**The Z-method relation between superheating limit and melting temperature**

Dear colleague,

A crystal heated in a closed simulation cell of fixed volume can be carried past its melting temperature $T_m$ before the whole cell turns liquid at the superheating limit $T_{LS}$. The Z-method relation ties the two temperatures together:

$$\frac{T_{LS}}{T_m}=1+\frac{\ln 2}{3}.$$

It holds for a classical harmonic crystal whose melting at constant volume adds an entropy $k\ln 2$ per atom, under the further premises set out below. The ratio is 1.231. As an example I take a model wiring metal, a monatomic crystal with an assumed melting temperature of 1400 K. Its superheating limit is then 1723 K.

## The cell and the two temperatures

The cell holds $N$ identical atoms in a volume $V$ with periodic boundaries. The atoms obey Newton's equations, so the total energy $E$ is conserved. The total momentum is zero and the centre of mass is fixed, which leaves $f=3N-3$ independent momenta and as many coordinates. The temperature is defined by the mean kinetic energy, $\langle K\rangle=fkT/2$, with $k$ the Boltzmann constant.

Lower-case letters denote quantities per atom in the limit of large $N$, where $f/N\to 3$: volume $v$, energy $u$, entropy $s$, Helmholtz energy $a=u-Ts$, and heat capacity at constant volume $c_v$. The subscripts $s$ and $l$ on these quantities mean solid and liquid.

The melting temperature belongs to the pressure of the liquid. A liquid with volume $v$ per atom and temperature $T_m$ has some pressure $P$, and the crystal at the same $P$ and $T_m$ has the same Gibbs energy per atom. That crystal has a volume $v_s$, which may differ from $v$.

The superheating limit belongs to the cell. Consider the lowest energy at which the cell ends up wholly liquid. $T_{LS}$ is the temperature of the homogeneous crystal at that energy and at volume $v$, before it melts.

The isochoric melting energy and entropy compare the two phases at equal volume and equal temperature:

$$\Delta u_V=u_l(v,T_m)-u_s(v,T_m),\qquad \Delta s_V=s_l(v,T_m)-s_s(v,T_m).$$

## First route: a heat balance

**Step 1: energy before and after.** No heat enters the cell and no work is done on it. If the crystal melts at $T_{LS}$ and the liquid settles at $T_f$, then

$$u_s(v,T_{LS})=u_l(v,T_f).$$

This equation alone leaves $T_f$ open. The landing premise closes it: at the lowest energy that gives a wholly liquid cell, the liquid lands on the melting line, so that $T_f=T_m$. Hence

$$u_s(v,T_{LS})=u_l(v,T_m).$$

**Step 2: heating the crystal on paper.** Subtract $u_s(v,T_m)$ from both sides. The right side becomes $\Delta u_V$. The left side is the heat that would take the crystal from $T_m$ to $T_{LS}$ at constant volume:

$$\int_{T_m}^{T_{LS}}c_v\,dT=\Delta u_V.$$

For a heat capacity that is constant over this interval,

$$\frac{T_{LS}}{T_m}-1=\frac{\Delta u_V}{c_vT_m}.$$

The superheated crystal thus stores, as extra vibration, the energy that the liquid needs at $T_m$.

**Step 3: from melting energy to melting entropy.** By the definition of $a$,

$$\Delta u_V=T_m\Delta s_V+\Delta a_V,\qquad \Delta a_V=a_l(v,T_m)-a_s(v,T_m).$$

The two phases have equal Gibbs energies at equal pressure, whereas $\Delta a_V$ compares them at equal volume. To find it, write $\delta=v-v_s$ and start from the equality of Gibbs energies,

$$a_l(v,T_m)+Pv=a_s(v_s,T_m)+Pv_s.$$

Now stretch the crystal from $v_s$ to $v$ at $T_m$. Let its pressure fall linearly with volume, $P_s(v')=P-B(v'-v_s)/v_s$, where $B$ is its isothermal bulk modulus at $v_s$. Since $\partial a/\partial v=-P$ at constant temperature,

$$a_s(v,T_m)=a_s(v_s,T_m)-P\delta+\frac{B\delta^2}{2v_s}.$$

Subtracting this from $a_l(v,T_m)=a_s(v_s,T_m)-P\delta$ gives

$$\Delta a_V=-\frac{B\delta^2}{2v_s}.$$

The terms linear in $\delta$ have cancelled. Step 2 therefore becomes

$$\frac{T_{LS}}{T_m}=1+\frac{\Delta s_V}{c_v}-\frac{B\delta^2}{2v_sc_vT_m}.$$

**Step 4: the two material inputs.** A classical harmonic crystal has three quadratic momentum terms and three quadratic displacement terms per atom. Equipartition gives each of them $kT/2$, so $c_v=3k$. The entropy premise is $\Delta s_V=k\ln 2$. To first order in the volume difference $\delta$,

$$\Delta u_V=kT_m\ln 2,\qquad \frac{T_{LS}}{T_m}=1+\frac{\ln 2}{3}.$$

For the model metal, $\Delta u_V$ is 83.6 meV per atom. The second-order term can be put in numbers too. With an assumed bulk modulus of 100 GPa, an assumed crystal volume of 12 Å$^3$ per atom and an assumed relative volume difference $\delta/v_s$ of 0.03, it lowers the ratio by 0.0093, from 1.231 to 1.222.

## Second route: counting states

Here I use no Gibbs energies, no heat integral and no landing premise. The cell may melt in part, and the number of states at fixed energy decides how far it melts.

**Step 1: the model.** Let $n$ of the $N$ atoms belong to a liquid region bounded by two flat faces across the cell, and let the rest be crystal. Both regions have volume $v$ per atom. The potential energy has a set of valleys in which the atoms vibrate. Valleys that differ by an exchange of identical atoms are counted once. The model has three rules:

- A liquid region of $n$ atoms has $2^n$ valleys, while the crystal has one.
- The bottom of each valley lies $nw$ above the energy $E_0$ of the perfect crystal, with $w>0$.
- Every valley is harmonic, and the product of its $f$ vibrational frequencies is the same in all valleys.

The energy and entropy of the two faces grow as $N^{2/3}$. The number of places for the liquid slab grows no faster than a power of $N$, so its logarithm grows as $\ln N$. Divided by $N$, these contributions vanish for large $N$.

**Step 2: the number of states.** One classical oscillator of angular frequency $\omega_i$ has the partition function $1/(\beta\hbar\omega_i)$, with $\beta=1/(kT)$. For $f$ oscillators the partition function is the product of these factors. It is also the Laplace transform of the density of states $g$ in the vibrational energy $\mathcal E$. Since

$$\int_0^\infty \frac{\mathcal E^{f-1}}{(f-1)!}\,e^{-\beta \mathcal E}\,d\mathcal E=\beta^{-f},$$

the density of states is

$$g(\mathcal E)=\frac{\mathcal E^{f-1}}{(f-1)!\,\prod_i\hbar\omega_i}.$$

With $n$ liquid atoms the vibrational energy is $E-E_0-nw$. The density of states of the cell is therefore

$$\Omega(E,n)=2^n\,\frac{(E-E_0-nw)^{f-1}}{(f-1)!\,\prod_i\hbar\omega_i}.$$

Set $x=n/N$ and $\varepsilon=(E-E_0)/N$. For large $N$ the entropy per atom, $k\ln\Omega/N$, becomes

$$s(\varepsilon,x)=k\left[x\ln 2+3\ln(\varepsilon-xw)\right]+\text{terms independent of }\varepsilon\text{ and }x.$$

**Step 3: the temperature.** From $1/T=\partial s/\partial\varepsilon$ at fixed $x$,

$$kT=\frac{\varepsilon-xw}{3}.$$

Melting at fixed energy raises $x$ and lowers $T$, because part of the vibrational energy goes into lifting the valley bottoms.

**Step 4: how much of the cell melts.** The slope of the entropy with the liquid fraction is

$$\frac{\partial s}{\partial x}=k\ln 2-\frac{3kw}{\varepsilon-xw}=k\ln 2-\frac{w}{T}.$$

The second derivative, $-3kw^2/(\varepsilon-xw)^2$, is negative, so $s$ has a single maximum in the interval $0\le x\le 1$. An interior maximum requires

$$kT=\frac{w}{\ln 2}.$$

This temperature does not depend on $\varepsilon$. It is the temperature at which crystal and liquid coexist, and hence $T_m$, so that $w=kT_m\ln 2$. Inserting it in Step 3 gives the liquid fraction

$$x=\frac{\varepsilon-3kT_m}{w}.$$

Three ranges of energy follow:

| Energy per atom | State of greatest entropy | Temperature |
|---|---|---|
| $\varepsilon\le 3kT_m$ | crystal, $x=0$ | $\varepsilon/(3k)$ |
| $3kT_m<\varepsilon<3kT_m+w$ | crystal and liquid | $T_m$ |
| $\varepsilon\ge 3kT_m+w$ | liquid, $x=1$ | $(\varepsilon-w)/(3k)$ |

**Step 5: the superheating limit.** The lowest energy that gives a wholly liquid cell is

$$\varepsilon^*=3kT_m+w.$$

At this energy the liquid has temperature $T_m$. The landing premise of the first route is thus a result here. Before it melts, the homogeneous crystal has the same energy with $x=0$, and Step 3 gives

$$kT_{LS}=\frac{\varepsilon^*}{3}=kT_m+\frac{w}{3}=kT_m\left(1+\frac{\ln 2}{3}\right).$$

This is the relation found from the heat balance.

The homogeneous crystal is compared with the state of greatest entropy at equal energy in the plot, which shows both temperatures in the counting model at fixed volume $v$ per atom. The two agree up to $\varepsilon=3kT_m$, where the crystal line continues upwards and the other stays at $T_m$ while the cell melts. At $\varepsilon^*$ this plateau ends, and the crystal line directly above has reached $T_{LS}=$ 1.231 $T_m$.

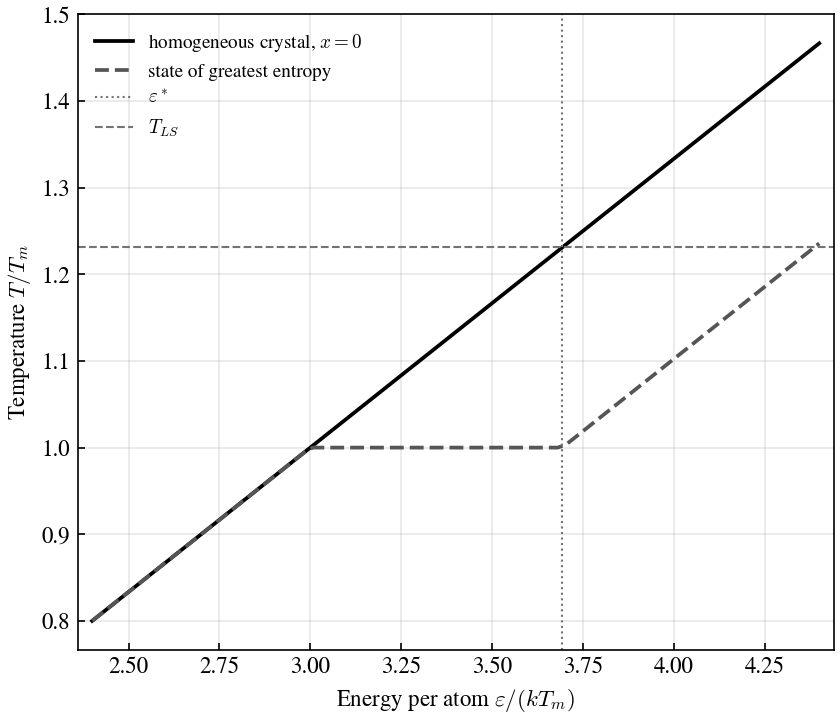

The second law gives a check on the direction of the jump. From crystal to liquid at $\varepsilon^*$ the entropy changes by

$$\frac{\Delta s}{k}=\ln 2-3\ln\frac{T_{LS}}{T_m}=\ln 2-3\ln\left(1+\frac{\ln 2}{3}\right).$$

Since $\ln(1+y)<y$ for $y>0$, the change is positive. Its value is 0.0695 per atom in units of $k$. It is smaller than $\ln 2$ because the liquid ends up colder than the crystal was.

## What each route assumes

**The heat balance** assumes that

- the liquid lands at $T_m$ when the energy is the lowest that melts the whole cell;
- the crystal has $c_v=3k$ from $T_m$ to $T_{LS}$;
- the isochoric melting entropy is $k\ln 2$ per atom;
- the crystal's pressure is linear in volume between $v_s$ and $v$, and the term in $\delta^2$ is dropped.

It makes no assumption about the heat capacity of the liquid or about the motion of its atoms.

**The counting of states** assumes that

- the liquid has $2^n$ valleys, each raised by $w$ per liquid atom;
- crystal and liquid vibrate harmonically with the same product of frequencies, which gives the liquid $c_v=3k$ as well;
- both regions have the same volume per atom, so $\delta=0$;
- the cell is large enough for the faces to drop out, and it reaches the state of greatest entropy.

It does not assume where the liquid lands.

Both routes need the homogeneous crystal to survive long enough at $\varepsilon^*$ for its temperature to be read. They also share the value $k\ln 2$. In the first route it is a premise about entropy. In the second it follows from the number of valleys, since at equal temperature the vibrational parts of the two entropies are equal.

The landing premise carries physical content, as a variant of the counting model shows. Suppose that coexistence is forbidden, so that $x$ can be 0 or 1 and nothing between. The liquid then has the greater entropy as soon as

$$\ln 2+3\ln\left(1-\frac{w}{\varepsilon}\right)>0,\qquad\text{that is,}\qquad \varepsilon>\frac{w}{1-2^{-1/3}}.$$

At this lower threshold the crystal has a temperature of 1.12 $T_m$ and the liquid lands at 0.889 $T_m$. Energy is conserved here as well, yet the liquid lands below the melting temperature. It is the possibility of coexistence that moves the threshold for a wholly liquid cell up to $\varepsilon^*$.

## Reading a run

**Starting temperature.** Suppose you start the atoms on perfect lattice sites with random velocities of kinetic temperature $T_i$. All the vibrational energy is then kinetic, $fkT_i/2$. In the equilibrated harmonic crystal the vibrational energy is $fkT$, so $T=T_i/2$. To bring the crystal to its superheating limit you need $T_i=2T_{LS}$, which is 3447 K for the model metal.

**A run above the threshold.** Let the crystal have more energy than $\varepsilon^*$ when it melts, and call its temperature before melting $T_c$. In the counting model the crystal has $kT_c=\varepsilon/3$ and the liquid has $kT_f=(\varepsilon-w)/3$. The drop is

$$T_c-T_f=\frac{w}{3k}=\frac{\ln 2}{3}\,T_m,$$

whatever the excess energy. Take a made-up run of the model metal in which the crystal is at 1800 K before it melts. The liquid then settles at 1477 K. Three estimates of $T_m$ are open to you:

| Estimate of $T_m$ | Value (K) | Error (K) |
|---|---|---|
| $T_f$ | 1477 | 76.5 |
| $T_c/(1+\tfrac13\ln 2)$ | 1462 | 62.2 |
| $3(T_c-T_f)/\ln 2$ | 1400 | 0 |

The first two carry the excess energy into the answer. In the third it cancels.

**Statistical error.** At fixed energy the harmonic crystal shares its vibrational energy $\mathcal E$ between $f$ momenta and $f$ coordinates. The kinetic part $K$ has the probability density

$$p(K)\propto K^{f/2-1}(\mathcal E-K)^{f/2-1}.$$

This is a beta distribution for $K/\mathcal E$, with mean $1/2$ and variance $1/[4(f+1)]$. The relative standard deviation of the temperature in a single frame is therefore

$$\frac{\sigma_T}{T}=\frac{1}{\sqrt{f+1}}=\frac{1}{\sqrt{3N-2}}.$$

The same formula holds for the model liquid while all its atoms stay liquid. An average over $M$ independent frames divides the error by $\sqrt M$. For an assumed cell of 4000 atoms and 400 independent frames on each side of the jump, the standard errors are 0.82 K for $T_c$ and 0.67 K for $T_f$.

The third estimate multiplies the combined error of the two averages by $3/\ln 2$ and has a standard error of 4.6 K. The second has 0.67 K. In this run the statistical error of the third estimate is smaller than the systematic error of the second, so the temperature drop gives the better value.

**Error in the melting entropy.** This ranking rests on $\Delta s_V=k\ln 2$. Replace $\ln 2$ by $\Delta s_V/k$ in both formulas and let the adopted $\Delta s_V$ be too large by a small fraction $\eta$. To first order, the third estimate falls by the fraction $\eta$, while the second falls by

$$\frac{\tfrac13\ln 2}{1+\tfrac13\ln 2}\,\eta,$$

which is 0.188 $\eta$. The temperature drop removes the error from excess energy, and in exchange it passes on the full relative error of the melting entropy.